# Kikuchi lines and the excitation error

## Statement

A crystal is crossed by a fast electron beam of wavelength $\lambda$. The reflection $\mathbf g$, with $g=|\mathbf g|$, has the Bragg angle $\theta_B$ given by $\sin\theta_B=\lambda g/2$. The diffraction pattern falls on a flat screen at camera length $L$, normal to the beam. All angles are in radians unless a degree sign is shown.

1. The Kikuchi lines of $\mathbf g$ are the cuts of the screen with two cones about $\pm\mathbf g$, each of half-angle $90^\circ-\theta_B$. They are the two branches of a hyperbola. To leading order in small angles they are parallel straight lines, a distance $2\theta_BL$ apart.
2. The cones turn rigidly with the crystal. A small turn $\delta$ about the screen direction perpendicular to $\mathbf g$ shifts both lines by $L\delta$, to leading order.
3. Let $R$ be the distance of the spot $\mathbf g$ from the transmitted spot, and let $x$ be the distance from the spot $\mathbf g$ to its excess line, positive outwards. Then the crystal is turned by $x/L$ from the exact Bragg orientation, and the excitation error is

$$s_g=\frac{g\,x}{L}=\frac{x}{R}\,\lambda g^2 .\tag{1}$$

The excitation error is positive when the excess line lies outside its spot, zero when it passes through the spot, and negative when it lies inside.

## Conventions and premises

Wave vectors have length $k=1/\lambda$, without a factor $2\pi$. The $z$ axis runs along the incident beam from source to screen, so $\mathbf k_0=k\hat{\mathbf z}$. The screen has coordinates $(X,Y)$ with the transmitted spot as origin, and $X$ points along the projection of $\mathbf g$. The tilt $\tau$ is defined by

$$\mathbf g=g(\cos\tau,\,0,\,-\sin\tau).$$

The excitation error $s=s_g$ is the signed length along $+z$ from the reciprocal lattice point to the Ewald sphere. It is positive for a point inside the sphere. The crystal is a thin plate with faces normal to the beam, so the transverse wave vector is fixed by the lattice and the spot has the wave vector

$$\mathbf k_D=\mathbf k_0+\mathbf g+s\hat{\mathbf z},\qquad |\mathbf k_D|=k.\tag{2}$$

The Kikuchi lines come from electrons that were first scattered diffusely inside the crystal. Their energy loss is neglected, so their wave vectors also have length $k$. Refraction at the faces is neglected too.

Small angles means that $\theta_B$, $|\tau|$, $|X|/L$ and $|Y|/L$ are at most of order $\varepsilon\ll1$. Then $g=O(\varepsilon k)$.

**Which line is the excess line.** A diffuse electron with wave vector $\mathbf q$ can be reflected into $\mathbf q'=\mathbf q+\mathbf g$ if $|\mathbf q'|=|\mathbf q|=k$. This gives

$$\mathbf q\cdot\mathbf g=-\tfrac12g^2,\qquad \mathbf q'\cdot\mathbf g=+\tfrac12g^2.\tag{3}$$

The reverse reflection is assumed equally probable, and the diffuse intensity is assumed to fall with the angle from the beam. For $\tau>0$ one has $q'_z=q_z-g\sin\tau<q_z$, so $\mathbf q$ is closer to the beam direction than $\mathbf q'$. More electrons pass from $\mathbf q$ to $\mathbf q'$ than back. The directions $\mathbf q'$ form the excess line and the directions $\mathbf q$ the deficiency line. For $\tau<0$ the labels are exchanged, and equation (1) then refers to the line $\mathbf q'\cdot\mathbf g=g^2/2$.

## First derivation: cones, screen and tilt

**The lines.** Divide (3) by $kg$. With $g/(2k)=\sin\theta_B$, the unit vectors $\mathbf u$ along the lines obey $\mathbf u\cdot\hat{\mathbf g}=\pm\sin\theta_B$. The upper sign belongs to $\mathbf q'$. These are cones of half-angle $90^\circ-\theta_B$ about $\pm\mathbf g$. A screen point has $\mathbf u=(X,Y,L)/\sqrt{X^2+Y^2+L^2}$, hence

$$X\cos\tau-L\sin\tau=\pm\sin\theta_B\sqrt{X^2+Y^2+L^2}.\tag{4}$$

After squaring, $X^2$ has the coefficient $\cos^2\tau-\sin^2\theta_B$ and $Y^2$ has $-\sin^2\theta_B$. There is no $XY$ term. For $\cos\tau>\sin\theta_B$ the two coefficients have opposite signs, and the screen does not pass through the apex of the cones. The curve is therefore a hyperbola, with one branch for each sign in (4).

On the axis $Y=0$ put $X=L\tan\varphi$. Equation (4) becomes $\sin(\varphi-\tau)=\pm\sin\theta_B$, so

$$\varphi_\pm=\tau\pm\theta_B .\tag{5}$$

The separation on this axis is

$$L\left[\tan(\tau+\theta_B)-\tan(\tau-\theta_B)\right]=\frac{L\sin2\theta_B}{\cos(\tau+\theta_B)\cos(\tau-\theta_B)}=2\theta_BL\,[1+O(\varepsilon^2)].$$

Away from the axis the square root in (4) is $L[1+O(\varepsilon^2)]$. Thus $X=L(\tau\pm\theta_B)+O(L\varepsilon^3)$, which contains no $Y$ to leading order: the lines are straight and parallel. At $\tau=0$ the excess-side branch is $X=L\tan\theta_B\sqrt{1+Y^2/L^2}$, and its bow at height $Y$ is $\theta_BY^2/(2L)$ to leading order.

**The turn.** A turn of the crystal by $\delta$ about the $+Y$ axis changes $\tau$ to $\tau+\delta$. By (5) both directions $\varphi_\pm$ advance by exactly $\delta$, and both lines shift by $L\delta$ to leading order.

**The spot.** The transverse part of $\mathbf k_D$ is $g\cos\tau$. The spot therefore lies at the angle $\psi$ with

$$\sin\psi=\lambda g\cos\tau=2\sin\theta_B\cos\tau,\qquad R=L\tan\psi=L\lambda g\,[1+O(\varepsilon^2)].\tag{6}$$

To leading order the spot stays in place while the lines move. The displacement of the excess line from its spot obeys

$$\frac xL=\tan(\tau+\theta_B)-\tan\psi .$$

At $\tau=\theta_B$ equation (6) gives $\psi=2\theta_B$, and $x$ vanishes. The right side is odd when $\tau$ and $\theta_B$ change sign together. Its expansion thus starts with the linear terms $(\tau+\theta_B)-2\theta_B$ and continues with cubic ones. Since the whole function vanishes on $\tau=\theta_B$, each homogeneous part contains the factor $\tau-\theta_B$. Therefore

$$\frac xL=(\tau-\theta_B)\,[1+O(\varepsilon^2)].\tag{7}$$

This is the turn away from the Bragg orientation.

**From tilt to excitation error.** The $z$ component of (2) gives

$$s=\sqrt{k^2-g^2\cos^2\tau}-k+g\sin\tau .\tag{8}$$

Insert $g=2k\sin\theta_B$ and divide by $g$:

$$\frac sg=\frac{\sqrt{1-4\sin^2\theta_B\cos^2\tau}-1}{2\sin\theta_B}+\sin\tau .$$

The linear terms are $-\theta_B+\tau$. This function is also odd under the joint change of sign. At $\tau=\theta_B$ the root is $\cos2\theta_B$, and the two terms become $-\sin\theta_B+\sin\theta_B=0$. The argument that led to (7) now gives

$$s=g(\tau-\theta_B)\,[1+O(\varepsilon^2)].$$

Together with (7) this is $s=gx/L$. Replacing $L$ by $R/(\lambda g)$ from (6) gives the second form of (1). ∎

## Second derivation: distance from the bisecting plane

This route uses one fixed pattern and the wave vectors themselves. It needs neither a turn of the crystal nor the cone angles.

**An exact identity.** By (3), the wave vectors of the excess line end on the plane that bisects $\mathbf g$ at right angles. The task is to find how far $\mathbf k_D$ is from that plane. Squaring (2) gives

$$2kg_z+g^2+2s(k+g_z)+s^2=0.\tag{9}$$

The scalar product of (2) with $\mathbf g$ is $\mathbf k_D\cdot\mathbf g=kg_z+g^2+sg_z$. Eliminate $kg_z$ by half of (9):

$$\mathbf k_D\cdot\mathbf g=\tfrac12g^2-sk-\tfrac12s^2 .$$

Let $\mathbf q'$ be the wave vector of the excess line in the plane of $\mathbf g$ and $z$. Since $\mathbf q'\cdot\mathbf g=g^2/2$,

$$(\mathbf q'-\mathbf k_D)\cdot\mathbf g=sk+\tfrac12s^2 .\tag{10}$$

**Projection onto the screen.** Write $\Delta=q'_x-k_{D,x}$. Both vectors have length $k$ and no $y$ component, so

$$q'_z-k_{D,z}=-\frac{q'_x+k_{D,x}}{q'_z+k_{D,z}}\,\Delta=O(\varepsilon)\,\Delta .$$

Moreover $g_z=O(\varepsilon g)$ and $g_x=g[1+O(\varepsilon^2)]$. The left side of (10) is therefore $g\Delta[1+O(\varepsilon^2)]$.

For the right side, (9) gives $s(2k+2g_z+s)=-(2kg_z+g^2)$, whose right side is $O(\varepsilon kg)$. On the branch of (2) that continues from $s=0$ it follows that $s=O(\varepsilon g)=O(\varepsilon^2k)$. The right side of (10) is thus $sk[1+O(\varepsilon^2)]$, and

$$\Delta=\frac{sk}{g}\,[1+O(\varepsilon^2)].$$

A wave vector with transverse part $q_x$ meets the screen at $X=Lq_x/\sqrt{k^2-q_x^2}$. The derivative of $X$ with respect to $q_x$ is $Lk^2/(k^2-q_x^2)^{3/2}=(L/k)[1+O(\varepsilon^2)]$. Hence

$$x=\frac{L\Delta}{k}[1+O(\varepsilon^2)]=\frac{Ls}{g}[1+O(\varepsilon^2)],$$

which is $s=gx/L$. The spot has the transverse part $g_x$, so the same projection gives $R=L\lambda g[1+O(\varepsilon^2)]$, and the second form of (1) follows. ∎

## What each route assumes

**Both routes** use equal wavelengths for the spot and the lines, no refraction, plate faces normal to the beam, a flat undistorted screen normal to the beam, and small angles.

**The first route** describes the orientation by a tilt angle and treats the crystal as a rigid body. Its hyperbolae require $\cos\tau>\sin\theta_B$. It expands two functions of $\tau$ and $\theta_B$ and compares them. In return it gives the shape of the lines and their motion.

**The second route** assumes a single stationary orientation. Its central identity (10) holds without a small-angle expansion, and small angles enter in the projection and in dropping $s^2/2$. It gives the excitation error directly, but not the shape or motion of the lines.

## Reference orientations

When the reflection $n\mathbf g$ of a row is at its Bragg position, $\sin\tau=n\lambda g/2$, so $\tau=n\theta_B$ to leading order. Equation (7) and $R=2\theta_BL$ then give

$$x=\frac{(n-1)R}{2},\qquad s_g=\frac{(n-1)\lambda g^2}{2}.$$

| Orientation | $x$ | $s_g$ |
|---|---|---|
| $\tau=0$, lines symmetric about the beam | $-R/2$ | $-\lambda g^2/2$ |
| $\mathbf g$ at Bragg | $0$ | $0$ |
| $2\mathbf g$ at Bragg | $R/2$ | $\lambda g^2/2$ |
| $3\mathbf g$ at Bragg | $R$ | $\lambda g^2$ |

## Misorientation across a low-angle boundary

**Rule.** Let a small rotation vector $\boldsymbol\omega$ carry the lattice of grain 1 into that of grain 2, with the beam fixed and the axes $X,Y,z$ right-handed. To first order $\mathbf g$ changes by $\boldsymbol\omega\times\mathbf g$. Equation (9) gives $s=-g_z-g^2/(2k)$ to leading order, so the change of $s$ is $-(\boldsymbol\omega\times\mathbf g)_z$. Let $(e_X,e_Y)$ be the unit vector along the projection of $\mathbf g$. With (1), the displacement changes by

$$\frac{x^{(2)}-x^{(1)}}{L}=\omega_Ye_X-\omega_Xe_Y .\tag{11}$$

One reflection gives one component of the tilt: a rotation about the projected $\mathbf g$ leaves its $x$ unchanged to this order. Two reflections with non-parallel projections give two independent equations for $\omega_X$ and $\omega_Y$. The third component $\omega_z$ is the rotation of the pattern in its own plane, positive from $X$ towards $Y$. The misorientation angle is

$$\omega=\sqrt{\omega_X^2+\omega_Y^2+\omega_z^2}.$$

**Example.** Take a model face-centred cubic metal line with an assumed cube edge of 0.4 nm. The accelerating voltage is 200 kV and the camera length 800 mm. With the electron mass $m$, the charge $e$, the speed of light $c$, Planck's constant $h$ and the voltage $U$, the relativistic wavelength is

$$\lambda=\frac{h}{\sqrt{2meU\left[1+eU/(2mc^2)\right]}},$$

which gives 0.00251 nm. The reflections 200 and 020 have $g=2/a$, where $a$ is the cube edge, so $g$ is 5 nm⁻¹. The Bragg angle is 6.27 mrad, the spot distance $R$ is 10.0 mm, and the line separation $2\theta_BL$ is 10.0 mm. At $\tau=0$ and a height $Y$ of 20 mm, a line bows by 1570 nm, less than a thousandth of the separation.

Where do the Kikuchi lines of 200 lie relative to its spot as the crystal is tilted? The positions on the axis $Y=0$ are plotted against $\tau$ for the 200 reflection, with the voltage held at 200 kV, the camera length at 800 mm and the cube edge at 0.4 nm. Both lines move outwards together while the spot stays practically in place, and the excess line passes from inside the spot to outside it at $\tau=\theta_B$, where $s_g$ changes from negative to positive.

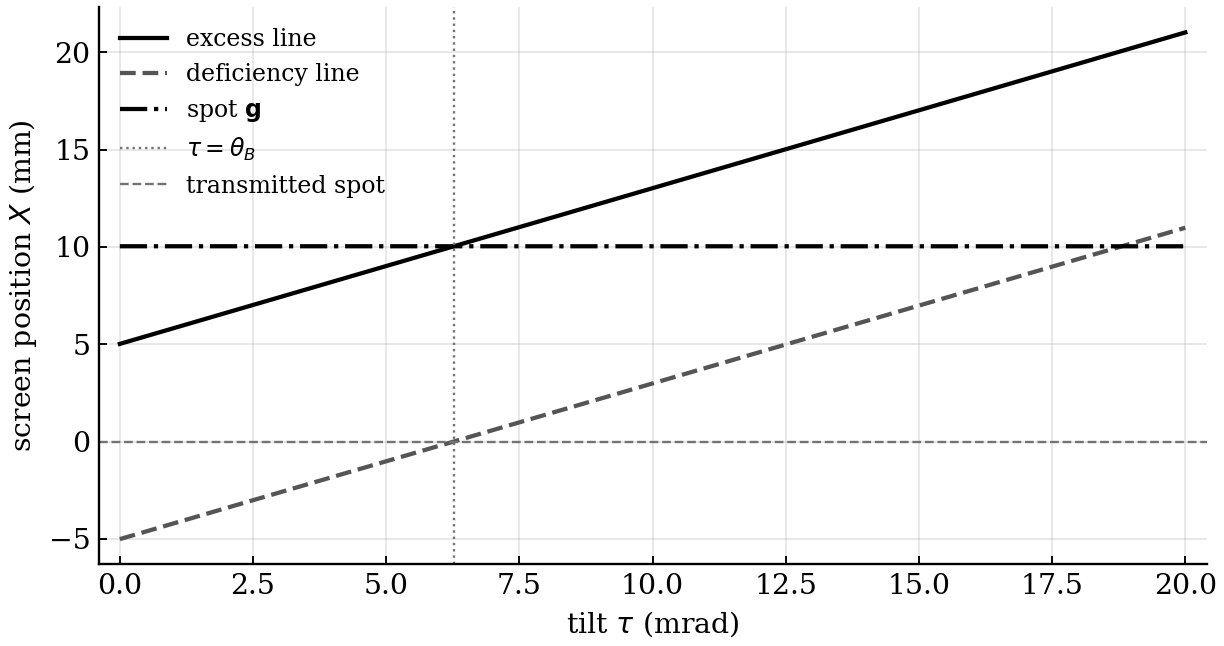

The projection of 200 lies along $X$ and that of 020 along $Y$. The given readings of $x$ and the excitation errors from (1) are:

| Reflection | Grain | $x$ (mm) | $s_g$ (nm⁻¹) |
|---|---|---|---|
| 200 | 1 | 1.2 | 0.00750 |
| 200 | 2 | 3.6 | 0.0225 |
| 020 | 1 | 0.5 | 0.00313 |
| 020 | 2 | 3.7 | 0.0231 |

All excess lines lie outside their spots, so all four excitation errors are positive. For 200, equation (11) gives $\omega_Y=(x^{(2)}-x^{(1)})/L$, which is 3 mrad. For 020 it gives $\omega_X=-(x^{(2)}-x^{(1)})/L$, which is −4 mrad. The pattern of grain 2 is rotated in its plane by a given 0.012 rad. The misorientation is

$\omega$ = 13 mrad = 0.745°.

A finite rotation with these components, applied to the reciprocal vectors of grain 1 without the first-order step, reproduces both excitation errors of grain 2 to within 1 percent.

The assumed cube edge enters the excitation errors through $g$. It does not enter the misorientation, which follows from the readings of $x$, the camera length and the in-plane rotation.